## How fast can a metal film leave by evaporation of its chloride?

I etch a titanium film in chlorine at 25 °C, and the metal leaves as TiCl$_4$. Suppose that no ions help and that the product has to evaporate by itself. What is the largest etch rate its vapour pressure allows, and where do the evaporation coefficient and the number of metal atoms per molecule enter? I would also like to know how to tell whether evaporation or the chlorine supply sets the lower limit.

---

## Answer

The ceiling on thermal removal is

$$
R_{\rm ev}=\frac{\nu\,\alpha\,p_s(T)}{n\sqrt{2\pi m k T}} .
$$

Here $\nu$ is the number of metal atoms in one product molecule, $m$ the mass of that molecule, $p_s$ its equilibrium vapour pressure over the condensed product, $\alpha$ the evaporation coefficient, $n$ the number of metal atoms per volume of unreacted metal, $k$ Boltzmann's constant and $T$ the temperature of the evaporating surface. The rate $R_{\rm ev}$ is a depth of metal per time.

### Premises

1. The surface is flat. Metal leaves it in one kind of molecule, M$_\nu$X$_y$, by thermal evaporation.
2. The condensed product covers a fraction $\theta\le 1$ of the surface. Covered patches emit as the bulk condensed product does, and bare patches emit nothing.
3. The emission depends on the condensed product and its temperature, not on the gas above it.
4. The product vapour at pressure $p_s$ is an ideal classical gas.

Fluxes are numbers of molecules per area and time, counted as positive magnitudes.

### Step 1: how many vapour molecules strike a surface

Let the product vapour have number density $n_g$, pressure $p=n_gkT$ and a Maxwell distribution at temperature $T$. The velocity component $u$ towards the surface has the distribution

$$
f(u)=\sqrt{\frac{m}{2\pi kT}}\;e^{-mu^2/2kT}.
$$

In a time $dt$, molecules with component $u>0$ reach an area $A$ from a column of volume $A\,u\,dt$. Summing over $u$ gives the collision flux

$$
\Gamma=n_g\int_0^\infty u\,f(u)\,du .
$$

Substitute $w=mu^2/2kT$, so that $u\,du=(kT/m)\,dw$:

$$
\Gamma=n_g\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}\int_0^\infty e^{-w}dw
=n_g\sqrt{\frac{kT}{2\pi m}} .
$$

With $n_g=p/kT$ this becomes

$$
\Gamma(p)=\frac{p}{\sqrt{2\pi mkT}} .
$$

### Step 2: from collisions to evaporation

A molecule that strikes the condensed product with velocity $\mathbf v$ is taken up with probability $s(\mathbf v)$, where $0\le s\le1$. Otherwise it is reflected. Reflected molecules do not count as evaporation. Define $\alpha$ as the average of $s$ over the molecules that strike the surface in equilibrium:

$$
\alpha=\frac{\int_{u>0}s(\mathbf v)\,u\,F(\mathbf v)\,d^3v}{\int_{u>0}u\,F(\mathbf v)\,d^3v},
$$

with $F$ the three-dimensional Maxwell distribution. Since $s$ lies between 0 and 1, so does $\alpha$.

At $p=p_s$ the condensed product and its vapour are in equilibrium. The amount of condensed product is constant, so evaporation balances uptake:

$$
J_{\rm ev}=\alpha\,\Gamma(p_s)=\frac{\alpha\,p_s}{\sqrt{2\pi mkT}} .
$$

By premise 3, the same $J_{\rm ev}$ leaves the surface when the vapour is pumped away. This carries an equilibrium balance over to an etching surface.

A simple case shows what $\alpha$ can contain. Let $s=1$ if the energy of motion towards the surface, $mu^2/2$, exceeds a barrier $E_0$, and $s=0$ otherwise. The integral over $w$ then starts at $E_0/kT$, and

$$
\alpha=\int_{E_0/kT}^{\infty}e^{-w}dw=e^{-E_0/kT}.
$$

### Step 3: the net flux cannot exceed $J_{\rm ev}$

Per area of the whole surface, the emitted flux is $\theta J_{\rm ev}$. Let $C\ge0$ be the flux of product molecules that come back from the gas and are taken up. The net flux is

$$
J=\theta J_{\rm ev}-C\le J_{\rm ev}.
$$

Equality requires full coverage, $\theta=1$, and no uptake of returning product, $C=0$.

### Step 4: from molecules to etched depth

Let $N$ be the number of metal atoms held in the product layer per area, and let $r$ be the speed at which the metal surface recedes. Reaction moves $nr$ metal atoms per area and time into the layer, and evaporation removes $\nu J$. Hence

$$
\frac{dN}{dt}=nr-\nu J .
$$

In steady etching $dN/dt=0$, so

$$
r=\frac{\nu J}{n}\le\frac{\nu J_{\rm ev}}{n}
=\frac{\nu\,\alpha\,p_s}{n\sqrt{2\pi mkT}}=R_{\rm ev}.
$$

This is the stated ceiling. The density $n$ belongs to the metal being consumed, not to the halide, because $r$ measures depth in the metal.

Before the steady state, recession and removal have to be kept apart. The balance gives

$$
r=\frac{\nu J}{n}+\frac1n\frac{dN}{dt},
$$

so the metal surface can recede faster than $R_{\rm ev}$ while the product layer thickens. The metal that has left the sample by time $t$, expressed as a depth, is still bounded:

$$
D(t)=\frac{\nu}{n}\int_0^tJ\,dt'\le R_{\rm ev}\,t
$$

at constant temperature.

### What the factor $\nu$ does

Compare a molecule MX$_q$ of mass $m_1$ with its oligomer M$_\nu$X$_{\nu q}$ of mass $\nu m_1$, at equal vapour pressure, temperature and $\alpha$. The ceiling contains $\nu/\sqrt m$, so the ratio of the two ceilings is

$$
\frac{\nu/\sqrt{\nu m_1}}{1/\sqrt{m_1}}=\sqrt\nu .
$$

A dimer thus raises the ceiling by $\sqrt2$, not by 2. It carries twice the metal, but its larger mass lowers the collision flux at a given pressure by $\sqrt2$.

### How product vapour in the chamber lowers the rate

Now let the covered surface, $\theta=1$, have area $A$, and let the product vapour above it be uniform at pressure $p$ and temperature $T$. A pump removes a gas volume $S$ per time. The walls neither take up nor release product, and none is fed in. With $C=\alpha\Gamma(p)$, the net flux is

$$
J=\frac{\alpha(p_s-p)}{\sqrt{2\pi mkT}}=\frac{\alpha w_T(p_s-p)}{kT},
\qquad w_T=\sqrt{\frac{kT}{2\pi m}} .
$$

In steady state the pump removes what the surface releases:

$$
AJ=\frac{pS}{kT}.
$$

Equating the two expressions for $J$ gives $\alpha w_T(p_s-p)=pS/A$, and therefore

$$
\frac{p}{p_s}=\frac{\alpha w_T}{\alpha w_T+S/A},\qquad
J=\frac{J_{\rm ev}}{1+\alpha w_TA/S}.
$$

The net flux approaches $J_{\rm ev}$ as $S/A$ grows without bound. At finite pumping it stays below.

### How the ceiling moves with temperature

Let $L$ be the latent heat per molecule for evaporation of the condensed product. The Clapeyron equation, with an ideal vapour and with the volume per molecule in the condensed phase dropped beside $kT/p_s$, reads

$$
\frac{d\ln p_s}{dT}=\frac{L}{kT^2}.
$$

Take the barrier model $\alpha=e^{-E_0/kT}$ with constant $E_0$, and let $n$ be constant as well. The logarithm of the ceiling then has the derivative

$$
\frac{d\ln R_{\rm ev}}{dT}=\frac{L+E_0}{kT^2}-\frac1{2T}.
$$

The last term comes from the square root in the denominator. The ceiling rises with temperature when $L+E_0>kT/2$. For constant $L$, integration from $T_1$ to $T_2$ gives

$$
\frac{R_{\rm ev}(T_2)}{R_{\rm ev}(T_1)}=
\sqrt{\frac{T_1}{T_2}}\,
\exp\!\left[\frac{L+E_0}{k}\left(\frac1{T_1}-\frac1{T_2}\right)\right].
$$

A poorly volatile halide has a small $p_s$ and hence a low ceiling. Under these premises, heating raises it through the exponential.

### When the halogen supply sets the lower ceiling

Evaporation is one bound; atom conservation for the halogen gives another. Let the halogen arrive as X$_2$ molecules of mass $m_g$ from a Maxwellian gas at pressure $p_g$ and the same temperature $T$. Step 1 applies to this gas too, so the arriving flux is

$$
\Gamma_g=\frac{p_g}{\sqrt{2\pi m_gkT}} .
$$

Each X$_2$ brings two halogen atoms, and each product molecule carries away $y$. In steady state the halogen leaving in the product cannot exceed the halogen arriving:

$$
yJ\le2\Gamma_g .
$$

With $r=\nu J/n$, the supply ceiling is

$$
R_{\rm sup}=\frac{2\nu}{y\,n}\,\frac{p_g}{\sqrt{2\pi m_gkT}} .
$$

Both bounds hold together, so $r\le\min(R_{\rm ev},R_{\rm sup})$. Their ratio is

$$
\frac{R_{\rm ev}}{R_{\rm sup}}=\frac{y\alpha}{2}\,\frac{p_s}{p_g}\sqrt{\frac{m_g}{m}} .
$$

Both $n$ and $\nu$ have cancelled. Setting the ratio to 1 gives the vapour pressure at which the two ceilings meet:

$$
p_*=\frac{2p_g}{y\alpha}\sqrt{\frac{m}{m_g}} .
$$

For $p_s<p_*$ the evaporation ceiling is the lower one; for $p_s>p_*$ the supply ceiling is.

If no product returns, $C=0$, the coverage follows as well. Then $J=\theta J_{\rm ev}$, so in steady state

$$
\theta=\frac{r}{R_{\rm ev}}\le\frac{R_{\rm sup}}{R_{\rm ev}} .
$$

When the supply ceiling is the lower one, the condensed product therefore cannot cover the whole surface.

### Numbers for a model titanium film

Take a film at 25 °C, or 298.15 K, that leaves as TiCl$_4$. Then $\nu=1$ and $y=4$. The atomic masses are 47.867 amu for Ti and 35.45 amu for Cl, which give

- $m$ = 189.67 amu for the product,
- $m_g$ = 70.90 amu for Cl$_2$.

The remaining material parameters are assumed, so the rates below belong to a model film:

- vapour pressure $p_s$ = 1000 Pa (assumed),
- metal atom density $n$ = 6 × 10²² cm⁻³ (assumed),
- evaporation coefficient $\alpha$ = 1 (assumed; the largest value that Step 2 allows).

The chlorine pressure is set to $p_g$ = 1 Pa.

**Evaporation.** The flux leaving a fully covered surface is

$J_{\rm ev}=\alpha p_s/\sqrt{2\pi mkT}$ = 1.11 × 10²¹ cm⁻² s⁻¹.

Each molecule removes one metal atom. Division by $n$ gives

$R_{\rm ev}$ = 185 µm/s.

**Supply.** The chlorine flux is

$\Gamma_g=p_g/\sqrt{2\pi m_gkT}$ = 1.81 × 10¹⁸ cm⁻² s⁻¹.

Two Cl$_2$ molecules are needed for each metal atom, so

$R_{\rm sup}=\Gamma_g/(2n)$ = 151 nm/s.

**Comparison.** The evaporation ceiling is 1220 times the supply ceiling. The two would meet at a vapour pressure of $p_*$ = 0.818 Pa, which lies below the assumed $p_s$. At the assumed $p_s$ they would also meet if $\alpha$ were lowered to 8.18 × 10⁻⁴.

In this model, then, the chlorine supply sets the lower ceiling, and the steady etch rate cannot exceed 151 nm/s. If no product returns, condensed TiCl$_4$ covers at most a fraction 8.18 × 10⁻⁴ of the surface.

The plot below shows both ceilings against the vapour pressure $p_s$, with the temperature held at 25 °C, the chlorine pressure at 1 Pa and $n$ at its assumed value. Evaporation sets the lower ceiling to the left of each crossing, and the chlorine supply sets it to the right. Lowering $\alpha$ from 1 to 0.01 moves the crossing from 0.818 Pa to 81.8 Pa and leaves the supply ceiling unchanged.

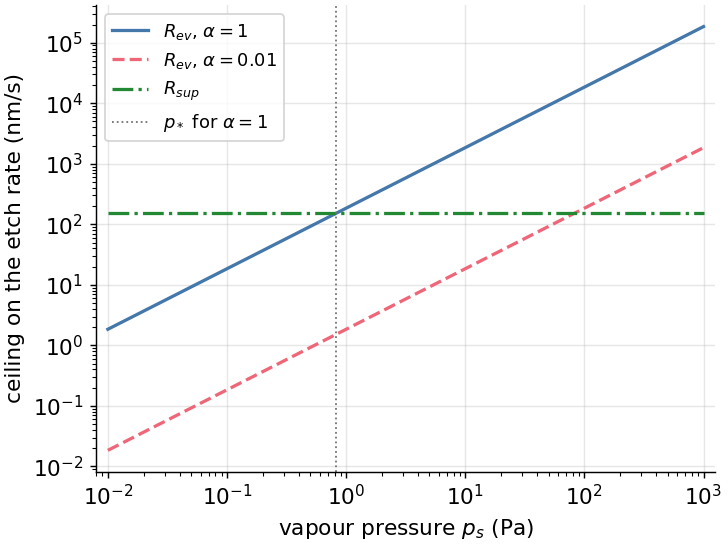

